# Acid yield when ketene exhausts the water in a diazonaphthoquinone–novolac film

**Student:** Exposure turns the diazonaphthoquinone into a ketene, and the ketene takes up water to become an indenecarboxylic acid. So one ketene gives one acid until the water is gone, and after that no acid forms. What is there to derive?

**Lecturer:** Your count leaves out the resin. Here are the premises I will use.

1. Ketene has two sinks. With water it forms one acid molecule per water molecule. With a phenolic OH of the novolac it forms one ester group.
2. Both reactions are second order, with rate constants $k_w$ for water and $k_p$ for phenolic OH.
3. The concentration $[\mathrm{OH}]$ and both rate constants stay fixed, so $\kappa = k_p[\mathrm{OH}]/k_w$ is a positive constant.
4. No water enters or leaves the volume element considered, and the reaction with ketene is the sole process that consumes or produces water there.
5. The volume of the element is constant, and its contents are uniform.

All concentrations are amounts per film volume. I write $K$ for ketene, $w$ for water, $A$ for acid and $E$ for ester. Before exposure $w=w_0>0$ and $K=A=E=0$. The variable $\xi$ is the amount of ketene per volume that has reacted, by either route.

**Student:** What kind of quantity is $\kappa$? You call it a ratio, but you will surely compare it with $w$.

**Lecturer:** The numerator $k_p[\mathrm{OH}]$ is a first-order rate constant and $k_w$ is a second-order one, so the quotient is a concentration. It is the water concentration at which the two routes run equally fast, since $k_w\kappa K = k_p[\mathrm{OH}]K$.

## From rates to a balance without time

**Student:** Then write the rates. I expect trouble, because the lamp intensity and the bleaching of the film make $K$ a complicated function of time.

**Lecturer:** Let $g(t)\ge 0$ be the rate at which light generates ketene, with $g>0$ from the moment the exposure starts at $t=0$. The premises give

$$\frac{dK}{dt}=g-(k_w w+k_p[\mathrm{OH}])K,\qquad \frac{dw}{dt}=-k_w wK,$$

$$\frac{d\xi}{dt}=(k_w w+k_p[\mathrm{OH}])K = k_w(w+\kappa)K .$$

We want $w$ as a function of $\xi$, so we divide the second equation by the third:

$$\frac{dw}{d\xi}=-\frac{w}{w+\kappa}. \tag{1}$$

The ketene concentration has cancelled, and the lamp history with it.

**Student:** You divided by $K$. What if it is zero?

**Lecturer:** The equation for $K$ is linear in $K$, and its solution with $K(0)=0$ is

$$K(t)=\int_0^t g(s)\,\exp\!\left[-\int_s^t (k_w w+k_p[\mathrm{OH}])\,dt'\right]ds .$$

The exponential is positive, and $g$ is positive at the start and nowhere negative. Hence $K>0$ for every $t>0$. The water equation gives

$$w(t)=w_0\exp\!\left[-k_w\int_0^t K\,dt'\right]>0 .$$

So $d\xi/dt>0$ for $t>0$. Each value of $\xi$ that is reached belongs to one time, and $w$ may be treated as a function of $\xi$.

**Student:** But I control the ketene that is generated, and your $\xi$ is the ketene that has reacted.

**Lecturer:** They differ by the ketene still present: adding the equations for $K$ and $\xi$ gives $d(K+\xi)/dt=g$. After the light goes off, $g=0$ and

$$\frac{dK}{dt}\le -k_p[\mathrm{OH}]K .$$

Therefore $K$ falls at least as fast as $\exp(-k_p[\mathrm{OH}]t)$ and tends to zero. Once the reaction has run to completion, $\xi$ equals the total ketene generated per volume.

## Integration

**Student:** Fine. Equation (1) says that the fraction $w/(w+\kappa)$ of each new portion of ketene takes water. Why not use the initial fraction $w_0/(w_0+\kappa)$ and multiply by $\xi$?

**Lecturer:** That would hold if the water stayed at $w_0$. Here $w$ falls, and the fraction falls with it, because

$$\frac{d}{dw}\left(\frac{w}{w+\kappa}\right)=\frac{\kappa}{(w+\kappa)^2}>0 .$$

So we integrate. Since $w>0$, equation (1) separates into

$$\left(1+\frac{\kappa}{w}\right)dw=-d\xi .$$

Integrate from the initial state $(\xi=0,\ w_0)$ to the current state $(\xi,\ w)$:

$$\int_w^{w_0}\left(1+\frac{\kappa}{w'}\right)dw'=\xi
\quad\Longrightarrow\quad
w_0-w+\kappa\ln\frac{w_0}{w}=\xi. \tag{2}$$

**Student:** The logarithm looks like an accident of the integral. Does it mean anything chemically?

**Lecturer:** It is the ester. One acid forms for each water consumed, so $A=w_0-w$. For the ester, $dE/dt=k_p[\mathrm{OH}]K=k_w\kappa K$. Dividing by $dw/dt=-k_w wK$ gives

$$\frac{dE}{dw}=-\frac{\kappa}{w}\quad\Longrightarrow\quad E=\kappa\ln\frac{w_0}{w}.$$

Equation (2) therefore reads $A+E=\xi$: every ketene that reacted has become acid or ester.

## Solving for the remaining water

**Student:** I still cannot read off $w$, because it sits both inside and outside the logarithm.

**Lecturer:** Scale it. Put $y=w/\kappa$ and divide equation (2) by $\kappa$. With the terms in $y$ on the left,

$$y+\ln y=\frac{w_0-\xi}{\kappa}+\ln\frac{w_0}{\kappa}.$$

Exponentiate both sides:

$$y\,e^{y}=z,\qquad z=\frac{w_0}{\kappa}\exp\!\left(\frac{w_0-\xi}{\kappa}\right). \tag{3}$$

The Lambert function is defined as the inverse of $y\mapsto y e^y$, so $y$ is a Lambert function of $z$.

**Student:** That function has several branches. Which one, and why?

**Lecturer:** We need a positive $y$, and $z$ is positive. On $y\ge0$ the derivative of $ye^y$ is $(1+y)e^y>0$, and the function rises from zero without bound. So there is one positive solution for each $z>0$, and this is the value of the principal branch $W_0$. The other real branch takes values no greater than $-1$, which would make the water concentration negative. Hence

$$w=\kappa\,W_0\!\left[\frac{w_0}{\kappa}\exp\!\left(\frac{w_0-\xi}{\kappa}\right)\right],$$

$$\boxed{A=w_0-\kappa\,W_0\!\left[\frac{w_0}{\kappa}\exp\!\left(\frac{w_0-\xi}{\kappa}\right)\right]} \tag{4}$$

The acid yield per reacted ketene is $A/\xi$.

## Does the result behave?

**Student:** Let me attack it. With no exposure it must give no acid.

**Lecturer:** At $\xi=0$ the argument is $(w_0/\kappa)e^{w_0/\kappa}$, and $W_0(ue^u)=u$ for $u>0$. So $w=w_0$ and $A=0$. The initial slope follows from equation (1): $dA/d\xi=w_0/(w_0+\kappa)$, your initial fraction.

**Student:** And a very long exposure with plenty of ketene?

**Lecturer:** Then $z\to0$. Since $W_0(z)=z\,e^{-W_0(z)}$ and $W_0(z)\to0$, the ratio $W_0(z)/z$ tends to one. The remaining water approaches

$$w\to w_0\exp\!\left(\frac{w_0-\xi}{\kappa}\right),$$

and $A\to w_0$. The water is exhausted exponentially in $\xi$, with decay constant $1/\kappa$, but it does not reach zero at any finite $\xi$.

**Student:** So was my first picture, one acid per ketene and then a sudden stop, simply wrong?

**Lecturer:** It is the limit $\kappa\to0$ at fixed $w_0$ and $\xi$. Take $\xi<w_0$ first. Since $A\le\xi$, we have $w\ge w_0-\xi>0$, so

$$0\le E=\kappa\ln\frac{w_0}{w}\le\kappa\ln\frac{w_0}{w_0-\xi}\to0,$$

and $A=\xi-E\to\xi$. Now take $\xi>w_0$. Since $A<w_0$, we have $\kappa\ln(w_0/w)=\xi-A>\xi-w_0$. This gives $w<w_0\exp[-(\xi-w_0)/\kappa]\to0$, and $A\to w_0$. A finite $\kappa$ rounds the corner between the two lines.

**Student:** Where along the exposure does the resin overtake the water?

**Lecturer:** At $w=\kappa$, provided $w_0>\kappa$. Equation (2) then gives

$$\xi_{1/2}=w_0-\kappa+\kappa\ln\frac{w_0}{\kappa}. \tag{5}$$

Beyond $\xi_{1/2}$, less than half of each new portion of ketene becomes acid.

**Student:** One more. If I raise the humidity a little before sealing the film, does every extra water molecule become an extra acid?

**Lecturer:** Differentiate equation (2) at fixed $\xi$:

$$\left(1+\frac{\kappa}{w_0}\right)dw_0=\left(1+\frac{\kappa}{w}\right)dw
\quad\Longrightarrow\quad
\frac{\partial w}{\partial w_0}=\frac{w(w_0+\kappa)}{w_0(w+\kappa)}.$$

With $A=w_0-w$,

$$\frac{\partial A}{\partial w_0}=1-\frac{w(w_0+\kappa)}{w_0(w+\kappa)}=\frac{\kappa\,(w_0-w)}{w_0(w+\kappa)}. \tag{6}$$

For $\xi>0$ this is positive, because $w<w_0$. It is also below one, because the subtracted term is positive. Part of the added water remains unreacted.

## A film equilibrated with humid air

**Student:** Give me numbers. My film was equilibrated at 45 percent relative humidity.

**Lecturer:** We treat a model film. Its water uptake is assumed proportional to relative humidity, $w_0=h\,w_{\mathrm{sat}}$, where $h$ is the relative humidity as a fraction and $w_{\mathrm{sat}}$ is the uptake at saturation. After equilibration the film is sealed against water vapour, exposed, and left until the ketene has reacted. The remaining parameters are assumed too:

| Assumed model parameter | Value |
|---|---|
| Water uptake at saturation, $w_{\mathrm{sat}}$ | 800 mol/m³ |
| Phenolic OH, $[\mathrm{OH}]$ | 8000 mol/m³ |
| Rate constant ratio, $k_p/k_w$ | 0.006 |
| Ketene generated and reacted, $\xi$ | 500 mol/m³ |

The initial water is $w_0=$ 360 mol/m³, and $\kappa=(k_p/k_w)[\mathrm{OH}]=$ 48 mol/m³. Equation (3) gives $z=$ 0.406, and the principal branch gives $W_0(z)=$ 0.301. Multiplication by $\kappa$ leaves

$w=$ 14.4 mol/m³ of water,

and equation (4) gives

$A=$ 346 mol/m³ of acid.

The ester takes the rest of the ketene, $E=$ 154 mol/m³. The acid yield is $A/\xi=$ 69.1 percent.

**Student:** My shortcut with the initial fraction would have given what?

**Lecturer:** It gives $\xi w_0/(w_0+\kappa)=$ 441 mol/m³. That is more acid than the sealed film had water to make, so the shortcut violates the water balance here. It describes a film whose water is held at $w_0$ by resupply.

The straight line of your shortcut climbs past the stored water, while the acid in the sealed film bends over and stays below it. Both are plotted against the reacted ketene $\xi$, with $w_0=$ 360 mol/m³ and $\kappa=$ 48 mol/m³ held fixed. The third curve is the limit $\kappa\to0$ at the same $w_0$, and its sharp corner at $\xi=w_0$ is the one that the finite $\kappa$ rounds.

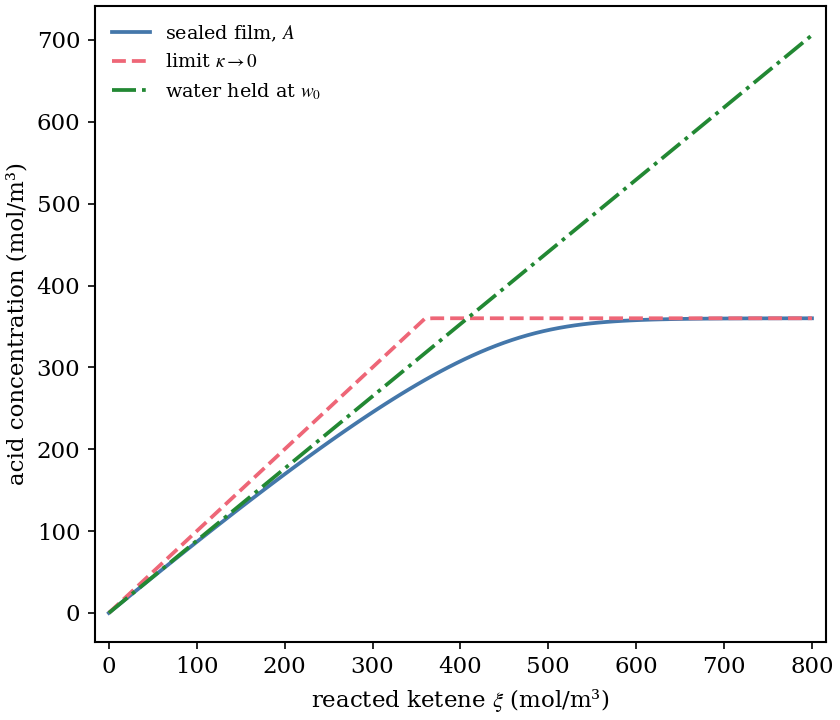

**Student:** And did the resin overtake the water before the end?

**Lecturer:** Yes. Equation (5) puts the crossover at $\xi_{1/2}=$ 409 mol/m³, below the final $\xi$. The last portion of ketene gives acid with a fraction $w/(w+\kappa)=$ 0.231.

**Student:** You kept $[\mathrm{OH}]$ constant while making ester out of it.

**Lecturer:** The solution lets us compare the two. The ester formed amounts to 1.93 percent of the phenolic OH, which is the decline that premise 3 leaves out.

**Student:** Then what does slightly damper air buy me?

**Lecturer:** At this point equation (6) gives $\partial A/\partial w_0=$ 0.738: that is the number of extra acid molecules per extra water molecule stored in the model film before sealing. For the film at 45 percent relative humidity, the final acid concentration is 346 mol/m³.